\paragraph{``A crack turns into a weak interface if the interface has less than a quarter of the toughness of the solid.''}
The statement concerns a mode I crack that meets a weak plane at a right angle, with the same elastic material on both sides of the plane. With $\Gamma_i$ for the toughness of the plane and $\Gamma_s$ for that of the solid, both as energy per unit area of new crack, it reads
\begin{equation}
\frac{\Gamma_i}{\Gamma_s}<\frac14 .
\label{eq:rule}
\end{equation}
The comments below derive it from these premises.
\begin{enumerate}
\item The solid is homogeneous, isotropic and linear elastic, and it deforms in plane strain. Its Young's modulus is $E$, its Poisson ratio is $\nu$, and $E'=E/(1-\nu^2)$.
\item The weak plane has no thickness and no stiffness of its own. It differs from the solid in toughness alone.
\item The main crack is straight and free of traction, its tip lies on the weak plane, and its loading is pure mode I.
\item New growth begins as one straight kink of length $a$, and $a$ is taken to zero against every other length of the body.
\item The stress intensity factors of the kink follow from the straightened-crack assumption, which is stated where it is used.
\item $\Gamma_s$ is the same for all directions and all mixtures of opening and shear.
\end{enumerate}
A knit line in an epoxy moulding compound, where two flow fronts of one compound have met, is modelled by premises 1 and 2: the compound on either side is the same, so there is no elastic mismatch.

\paragraph{``The angle $\theta$.''}
Polar coordinates $(r,\theta)$ are centred on the main tip. The ray $\theta=0$ continues the crack, and the crack faces are $\theta=\pm\pi$. Growth along $\theta=0$ is penetration: the crack crosses the plane and enters the solid beyond. Growth along the plane is deflection, and for a plane at a right angle to the crack it has $\theta=\pi/2$ or $\theta=-\pi/2$. Mode I loading is symmetric about $\theta=0$, so these two rays are equivalent, and the derivation takes $0\le\theta<\pi$.

\paragraph{``The near-tip stresses are well known.''}
They take few lines to obtain. In Williams's expansion for a traction-free crack, the singular stress term of finite strain energy varies as $r^{-1/2}$. Stresses are second derivatives of the Airy function $\phi$, so this term has $\phi\propto r^{3/2}$. Its part symmetric in $\theta$ is
\begin{equation}
\phi=r^{3/2}f(\theta),\qquad f=A\cos\frac{\theta}{2}+B\cos\frac{3\theta}{2}.
\end{equation}
The function $r^{3/2}\cos(3\theta/2)$ is harmonic. The Laplacian of $r^{3/2}\cos(\theta/2)$ is $2r^{-1/2}\cos(\theta/2)$, which is harmonic too. Hence $\phi$ is biharmonic for every $A$ and $B$, as elasticity requires.

The two stresses that act on a radial line are
\begin{equation}
\sigma_{\theta\theta}=\frac{\partial^2\phi}{\partial r^2}=\frac{3f}{4\sqrt r},\qquad
\sigma_{r\theta}=-\frac{\partial}{\partial r}\left(\frac1r\frac{\partial\phi}{\partial\theta}\right)=-\frac{f'}{2\sqrt r}.
\label{eq:airy}
\end{equation}
Free crack faces demand $f(\pi)=0$ and $f'(\pi)=0$. The first holds for all $A$ and $B$, because both cosines vanish. The second gives $-A/2+3B/2=0$, so $A=3B$. The face $\theta=-\pi$ adds nothing, since $f$ is even.

The identity $3\cos u+\cos 3u=4\cos^3u$ with $u=\theta/2$ now gives
\begin{equation}
f=4B\cos^3\frac{\theta}{2},\qquad f'=-6B\sin\frac{\theta}{2}\cos^2\frac{\theta}{2}.
\end{equation}
The stress intensity factor is defined by $\sigma_{\theta\theta}=K_I/\sqrt{2\pi r}$ on $\theta=0$, which sets $K_I=3B\sqrt{2\pi}$. Equation (\ref{eq:airy}) becomes
\begin{equation}
\sigma_{\theta\theta}=\frac{K_I}{\sqrt{2\pi r}}\cos^3\frac{\theta}{2},\qquad
\sigma_{r\theta}=\frac{K_I}{\sqrt{2\pi r}}\sin\frac{\theta}{2}\cos^2\frac{\theta}{2}.
\label{eq:near}
\end{equation}
A ray off the crack line thus carries shear as well as tension, although the crack itself is in pure mode I.

\paragraph{``The kink factors are read off the stresses.''}
This step needs superposition and one assumption. Let a kink of length $a$ open along the ray $\theta$. Its faces must be free of traction, whereas the field of the unkinked crack puts the tractions (\ref{eq:near}) on that ray. The field of the kinked crack is therefore the sum of two fields: that of the unkinked crack, and a release field in which the kink faces are loaded by the opposite tractions. The first field is finite at the kink tip, because that tip lies at $r=a>0$. The intensity factors of the kink come from the release field.

In the release problem the crack is bent. The straightened-crack assumption replaces it by a straight semi-infinite crack along the direction of the kink, with the same tractions on the last length $a$ of its faces. For $\theta=0$ the two geometries coincide and nothing is assumed. For other angles this is a premise of the model, and it yields what are here called the leading-order kink formulas.

For a straight semi-infinite crack, a pair of opposed opening forces $P$ per unit thickness at distance $s$ behind the tip produces the mode I factor $P\sqrt{2/(\pi s)}$. A pair of shear forces produces the mode II factor by the same expression. A traction $p(r)$ on $0<r<a$ consists of pairs $p\,dr$ at distance $s=a-r$, so
\begin{equation}
k=\sqrt{\frac2\pi}\int_0^a\frac{p(r)}{\sqrt{a-r}}\,dr .
\label{eq:weight}
\end{equation}
Each traction in (\ref{eq:near}) has the form $p=q/\sqrt{2\pi r}$ with $q$ independent of $r$. The substitution $r=a\sin^2u$ gives
\begin{equation}
\int_0^a\frac{dr}{\sqrt{r(a-r)}}=\int_0^{\pi/2}2\,du=\pi ,
\end{equation}
and (\ref{eq:weight}) returns
\begin{equation}
k=\sqrt{\frac2\pi}\,\frac{q}{\sqrt{2\pi}}\,\pi=q .
\end{equation}
The kink factor equals the amplitude of the traction on the ray, and the length $a$ has cancelled. With $k_1$ for opening and $k_2$ for shear,
\begin{equation}
k_1=K_I\cos^3\frac{\theta}{2},\qquad k_2=K_I\sin\frac{\theta}{2}\cos^2\frac{\theta}{2}.
\label{eq:kink}
\end{equation}
Since $k_1>0$ for $0\le\theta<\pi$, the kink is open at its tip, and no contact between its faces has to be considered there.

\paragraph{``Other terms of the stress field drop out.''}
The next term of Williams's expansion is a uniform stress $T$ parallel to the main crack. On the ray it gives $\sigma_{\theta\theta}=T\sin^2\theta$ and $\sigma_{r\theta}=-T\sin\theta\cos\theta$. For a uniform traction the integral in (\ref{eq:weight}) contains $\int_0^a(a-r)^{-1/2}dr=2\sqrt a$, so the additions to the kink factors are
\begin{equation}
\Delta k_1=T\sin^2\theta\,\sqrt{\frac{8a}{\pi}},\qquad
\Delta k_2=-T\sin\theta\cos\theta\,\sqrt{\frac{8a}{\pi}} .
\end{equation}
Both vanish as $a\to0$. A later term with stress proportional to $r^{n/2}$, $n\ge1$, contributes in proportion to $a^{(n+1)/2}$ and vanishes as well. This is where premise 4 enters: in the limit, $K_I$ is the one quantity through which the load and the shape of the body act on the kink.

\paragraph{``$G$ follows from the factors.''}
The energy release rate is the work needed to close a short length $\Delta$ of crack again, divided by $\Delta$. Consider opening first. Ahead of a tip with factor $k_1$ the normal stress is $k_1/\sqrt{2\pi x}$ at distance $x$. After growth by $\Delta$ the same point lies $\Delta-x$ behind the new tip, where the faces are apart by $(8k_1/E')\sqrt{(\Delta-x)/(2\pi)}$. Closing is linear, which supplies a factor $1/2$:
\begin{equation}
\frac{1}{2\Delta}\int_0^\Delta\frac{k_1}{\sqrt{2\pi x}}\,\frac{8k_1}{E'}\sqrt{\frac{\Delta-x}{2\pi}}\,dx
=\frac{2k_1^2}{\pi E'\Delta}\int_0^\Delta\sqrt{\frac{\Delta-x}{x}}\,dx=\frac{k_1^2}{E'} .
\end{equation}
The last integral is $\pi\Delta/2$, again by $x=\Delta\sin^2u$. Shear stress and sliding displacement obey the same two expressions with $k_2$ in place of $k_1$. In a homogeneous isotropic solid, $k_1$ causes no sliding on the crack line and $k_2$ no opening, so there are no cross terms. The kink therefore has
\begin{equation}
G_\theta=\frac{k_1^2+k_2^2}{E'} .
\label{eq:irwin}
\end{equation}
Here the absence of elastic mismatch is used a second time: one modulus $E'$ serves both faces.

\paragraph{``The trigonometry simplifies.''}
Insert (\ref{eq:kink}) into (\ref{eq:irwin}) and take out the common factor $\cos^4(\theta/2)$:
\begin{equation}
G_\theta=\frac{K_I^2}{E'}\cos^4\frac{\theta}{2}\left(\cos^2\frac{\theta}{2}+\sin^2\frac{\theta}{2}\right)=G\cos^4\frac{\theta}{2},
\qquad G=\frac{K_I^2}{E'} .
\label{eq:cos4}
\end{equation}
$G$ is the energy release rate for straight growth, as $\theta=0$ confirms. For a right angle, $\cos^2(\pi/4)=1/2$ and
\begin{equation}
G_{\pi/2}=\frac G4 .
\label{eq:quarter}
\end{equation}
The quarter has two equal parts. At $\theta=\pi/2$ the factors are $k_1=k_2=K_I/(2\sqrt2)$, so opening and shear supply $G/8$ each. A calculation that kept $k_1$ alone would give half the correct threshold.

\paragraph{``The crack keeps a fraction of its $G$.''}
The word ``keeps'' does not describe energy lost at a corner. $G$ and $G_\theta$ belong to two alternative first steps of growth, from the same tip and under the same load. Equation (\ref{eq:cos4}) compares what the body would release per unit area in each.

\paragraph{``Compare the ratio of release rates with the ratio of toughnesses.''}
The comparison follows from raising the load slowly from zero on a crack at rest. All stresses are proportional to the load, so $G$ grows as its square and passes through each value once. Penetration becomes possible when
\begin{equation}
G=\Gamma_s ,
\end{equation}
and deflection when $G/4=\Gamma_i$, that is, when
\begin{equation}
G=4\Gamma_i .
\end{equation}
The event with the lower required $G$ comes first. Deflection precedes penetration if $4\Gamma_i<\Gamma_s$, which is (\ref{eq:rule}). If $4\Gamma_i>\Gamma_s$, penetration comes first. At equality both become possible at the same load, and the premises do not decide between them.

\paragraph{``Penetration means straight ahead.''}
The solid beyond the plane also offers directions other than $\theta=0$, and they have to be excluded. By (\ref{eq:cos4}), growth into the solid at angle $\theta$ requires $G=\Gamma_s/\cos^4(\theta/2)$. This is smallest at $\theta=0$. With premise 6, straight growth is thus the first event available in the solid, and it is the right competitor for deflection.

\paragraph{``$\Gamma_i$ is the toughness of the interface.''}
The toughness of a weak plane may depend on the mixture of opening and shear, so the mixture has to be named. Define the phase angle $\psi$ by $\tan\psi=k_2/k_1$. Equation (\ref{eq:kink}) gives
\begin{equation}
\tan\psi=\tan\frac{\theta}{2},\qquad \psi=\frac{\theta}{2}.
\end{equation}
For a plane at a right angle to the crack, $\psi=\pi/4$. The $\Gamma_i$ in (\ref{eq:rule}) is the toughness at this phase angle. A value for pure opening may be inserted if the toughness of the plane does not depend on $\psi$.

\paragraph{``For other angles, replace the quarter.''}
If the plane makes the angle $\theta$ with the forward direction of the crack, the same comparison gives deflection along that ray for
\begin{equation}
\frac{\Gamma_i}{\Gamma_s}<\cos^4\frac{\theta}{2}.
\label{eq:general}
\end{equation}
A straight plane through the tip has two rays, at $\theta$ on one side of the crack line and at $\pi-\theta$ on the other. Let $\Gamma_i$ be independent of $\psi$. Then the ray with the smaller angle becomes available first, because $\cos^4(\theta/2)$ falls as $\theta$ rises from 0 to $\pi$. The smaller of the two angles is at most $\pi/2$, so the threshold is at least $1/4$. The right angle is therefore the least favourable inclination for deflection, and a plane that satisfies (\ref{eq:rule}) deflects the crack at every inclination. At $\theta=\pi/3$, for example, the threshold is $\cos^4(\pi/6)=9/16$.

The plot below shows the threshold (\ref{eq:general}) against the smaller of the two angles, for $\Gamma_i$ independent of $\psi$. Toughness ratios below the curve give deflection, and those above it give penetration. The curve comes down to the line at $1/4$ only at the right angle, so a ratio below that line lies in the deflection region at every inclination.

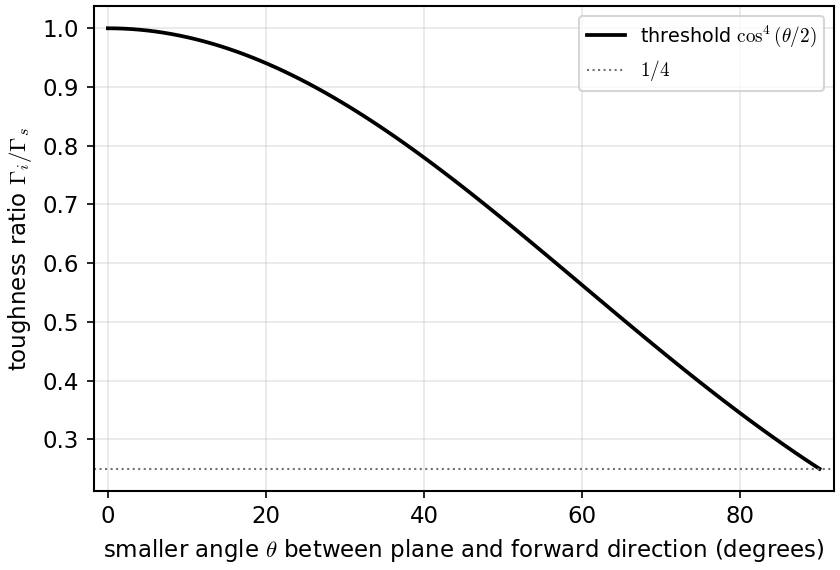

\paragraph{``Example: a knit line in moulding compound.''}
Take a model compound with assumed values $E=$ 20 GPa, $\nu=$ 0.3 and $\Gamma_s=$ 100 J/m$^2$. Its knit line has an assumed toughness $\Gamma_i=$ 20 J/m$^2$ at $\psi=\pi/4$. A large block of this compound contains a straight crack of half-length $c=$ 0.2 mm. One tip lies on the knit line, which is perpendicular to the crack, and the other tip lies in the compound.

The block is loaded by a remote tension $\sigma$, equal in the directions along and across the crack. For this loading $K_I=\sigma\sqrt{\pi c}$, and $T$, the difference of the two remote stresses, is zero.

The toughness ratio is 0.200, which is below $1/4$, so the crack deflects into the knit line. The modulus is $E'=$ 22.0 GPa. The two events require
\begin{equation}
\sigma_{\mathrm{deflect}}=\sqrt{\frac{4\Gamma_iE'}{\pi c}},\qquad
\sigma_{\mathrm{penetrate}}=\sqrt{\frac{\Gamma_sE'}{\pi c}},
\end{equation}
which are 52.9 MPa and 59.1 MPa. At the lower stress, $K_I$ is 1.33 MPa\,m$^{1/2}$, and each of the kink factors $k_1$ and $k_2$ is 0.469 MPa\,m$^{1/2}$. Straight growth would then release $G=$ 80 J/m$^2$, less than $\Gamma_s$, so neither tip can advance into the compound. The kink along the knit line releases a quarter of this $G$, which equals $\Gamma_i$, and it starts. In this model compound, a perpendicular knit line deflects the crack as long as its toughness stays below $\Gamma_s/4=$ 25 J/m$^2$.